Appendix: Trap-limited lateral activation time of a buried p-GaN stripe

Statement

A buried, magnesium-doped current-blocking stripe of width w loses hydrogen through its two side walls. Let D be the diffusivity of mobile hydrogen, N_A the density of Mg traps and K_d the dissociation constant of the Mg–H complex. For dilute hydrogen in fast equilibrium with the traps, the slowest time constant is

τ∞ = w²/(π² D_eff), with D_eff = D/(1 + N_A/K_d).

Two coupled amplitudes, one for mobile and one for trapped hydrogen, are enough to derive this result. They also give the correction for a finite release rate in closed form.

Premises

The anneal is isothermal, and D, N_A and K_d are uniform. The top and bottom faces are closed, and the densities vary along the lateral coordinate x alone, with 0 < x < w. Mobile hydrogen, of density c(x,t), moves by diffusion without drift. Each side wall is a perfect sink, so c = 0 at x = 0 and x = w. Each Mg atom binds at most one hydrogen atom and is then passivated; b(x,t) is the density of such complexes.

A complex releases its hydrogen at rate k. Mobile hydrogen is captured at the rate (k/K_d)(N_A − b) per atom. Setting capture equal to release gives K_d = c(N_A − b)/b, which fixes the convention for K_d as a density. The equilibrium occupation is therefore b = N_A c/(K_d + c).

Dilute means b ≪ N_A, which in equilibrium is the same as c ≪ K_d. The capture rate per atom then becomes βk, with β = N_A/K_d, and the balance equations are linear:

∂c/∂t = D ∂²c/∂x² − βk c + k b
∂b/∂t = βk c − k b

The time constant thus describes the stage of activation in which few acceptors are still passivated.

Two-amplitude model

Take c = C(t) sin(πx/w) and b = B(t) sin(πx/w). The sine vanishes at both walls, and its second derivative is −(π/w)² times itself. The equations therefore close on C and B without approximation:

dC/dt = −(a + βk) C + k B
dB/dt = βk C − k B
a = π²D/w²

For solutions proportional to exp(−λt), the determinant condition is

λ² − Sλ + ak = 0, with S = a + k(1 + β).

Its roots are

λ_fast = [S + √(S² − 4ak)]/2
λ_slow = ak/λ_fast

The second form follows because the product of the roots is ak. Both roots are real and positive, since S² − 4ak = (a + βk − k)² + 4βk² > 0 and both S and ak are positive.

Adding the two amplitude equations cancels the exchange terms and leaves d(C + B)/dt = −aC. In the slow solution this gives

λ_slow = a/(1 + B/C), with B/C = βk/(k − λ_slow).

Hydrogen leaves through its mobile part alone, while the decay rate refers to the total. This is the origin of the factor 1 + β.

Fast equilibrium and its correction

Let k grow at fixed a and β. The slow root tends to a/(1 + β), so B/C tends to β and the time constant tends to

τ∞ = (1 + β)/a = w²(1 + N_A/K_d)/(π²D) = w²/(π²D_eff).

For finite k, write τ_slow = 1/λ_slow and τ_fast = 1/λ_fast. The sum of the roots divided by their product gives

τ_slow = τ∞ + 1/k − τ_fast.

At λ = k the quadratic has the value −βk², which is negative, so k lies between the two roots. Hence τ_fast < 1/k, and

τ∞ < τ_slow < τ∞ + 1/k.

The condition for fast equilibrium is therefore kτ∞ ≫ 1: the mean residence time in a trap must be short compared with the loss time of the stripe.

Numbers for a model stripe

The stripe is 2000 nm wide. The assumed model parameters are D = 10⁻⁹ cm²/s, N_A = 3 × 10¹⁹ cm⁻³ and K_d = 10¹⁷ cm⁻³. They give β = 300 and D_eff = 3.32 × 10⁻¹² cm²/s. Without traps the time constant would be 1/a = 4.05 s; with traps in fast equilibrium it is τ∞ = 1219.9 s.

The table gives the two-amplitude result for three assumed release rates at fixed K_d.

k (s⁻¹) | τ_fast (s) | τ_slow (s) | τ_slow/τ∞ | B/C
0.001 | 1.83 | 2218.1 | 1.8182 | 546.3
0.01 | 0.307 | 1319.6 | 1.0817 | 324.6
1 | 0.00332 | 1220.9 | 1.0008 | 300.2

From the first row to the last, τ_slow approaches τ∞ from above and B/C approaches β. At the highest release rate the general formula is short by 0.082 % of τ∞. In the slow solution at that rate, each tenfold drop in the density of passivated Mg takes τ_slow ln 10 = 2810 s.

The release rate also changes the benefit of a narrower stripe. In fast equilibrium τ∞ is proportional to w², so halving the width divides the time by 4. At the lowest release rate in the table, halving the width lowers τ_slow from 2218 s to 1304 s, a factor of 1.70. The residence time 1/k does not depend on width, and here it makes up a large part of the total.

How far can a narrower stripe shorten the activation? The slowest time constant is plotted against w for release rates of 0.001 and 0.01 s⁻¹ and for fast equilibrium, with D = 10⁻⁹ cm²/s, N_A = 3 × 10¹⁹ cm⁻³ and K_d = 10¹⁷ cm⁻³ held fixed. For wide stripes the curves merge into the w² law of τ∞, whereas for narrow ones each curve of finite k levels off at its residence time 1/k, and narrowing the stripe further gains almost nothing.

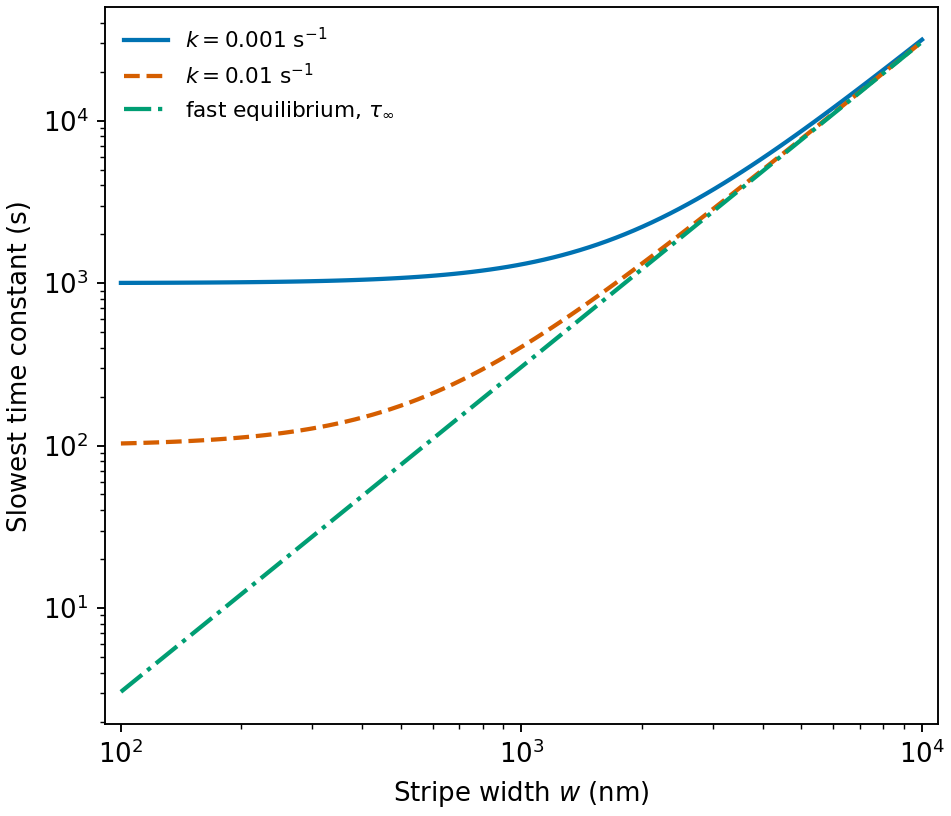

Comparison with the general statement

An arbitrary initial distribution is a sum of sines sin(nπx/w), n = 1, 2, 3, … Each term obeys the same pair of equations with a replaced by a_n = n²π²D/w². In fast equilibrium, b = βc turns the sum of the two balance equations into

∂(c + b)/∂t = D_eff ∂²(c + b)/∂x²,

with time constants w²/(n²π²D_eff). The largest belongs to n = 1 and equals τ∞.

The same ordering holds at finite k. Solving the quadratic for a gives

a = λ[1 + βk/(k − λ)].

For 0 < λ < k the right-hand side rises with λ, so the slow root rises with a_n and hence with n. Every fast root exceeds k, and every slow root lies below k. The slow root for n = 1 is thus the smallest decay rate of the whole stripe.

In fast equilibrium this slowest term is present for every nonzero initial hydrogen distribution: the total density is nowhere negative and sin(πx/w) is positive inside the stripe, so their overlap is positive. The two-amplitude model therefore contains the slowest decay of the full stripe, and its limit of large k is the general statement

τ∞ = w²(1 + N_A/K_d)/(π²D).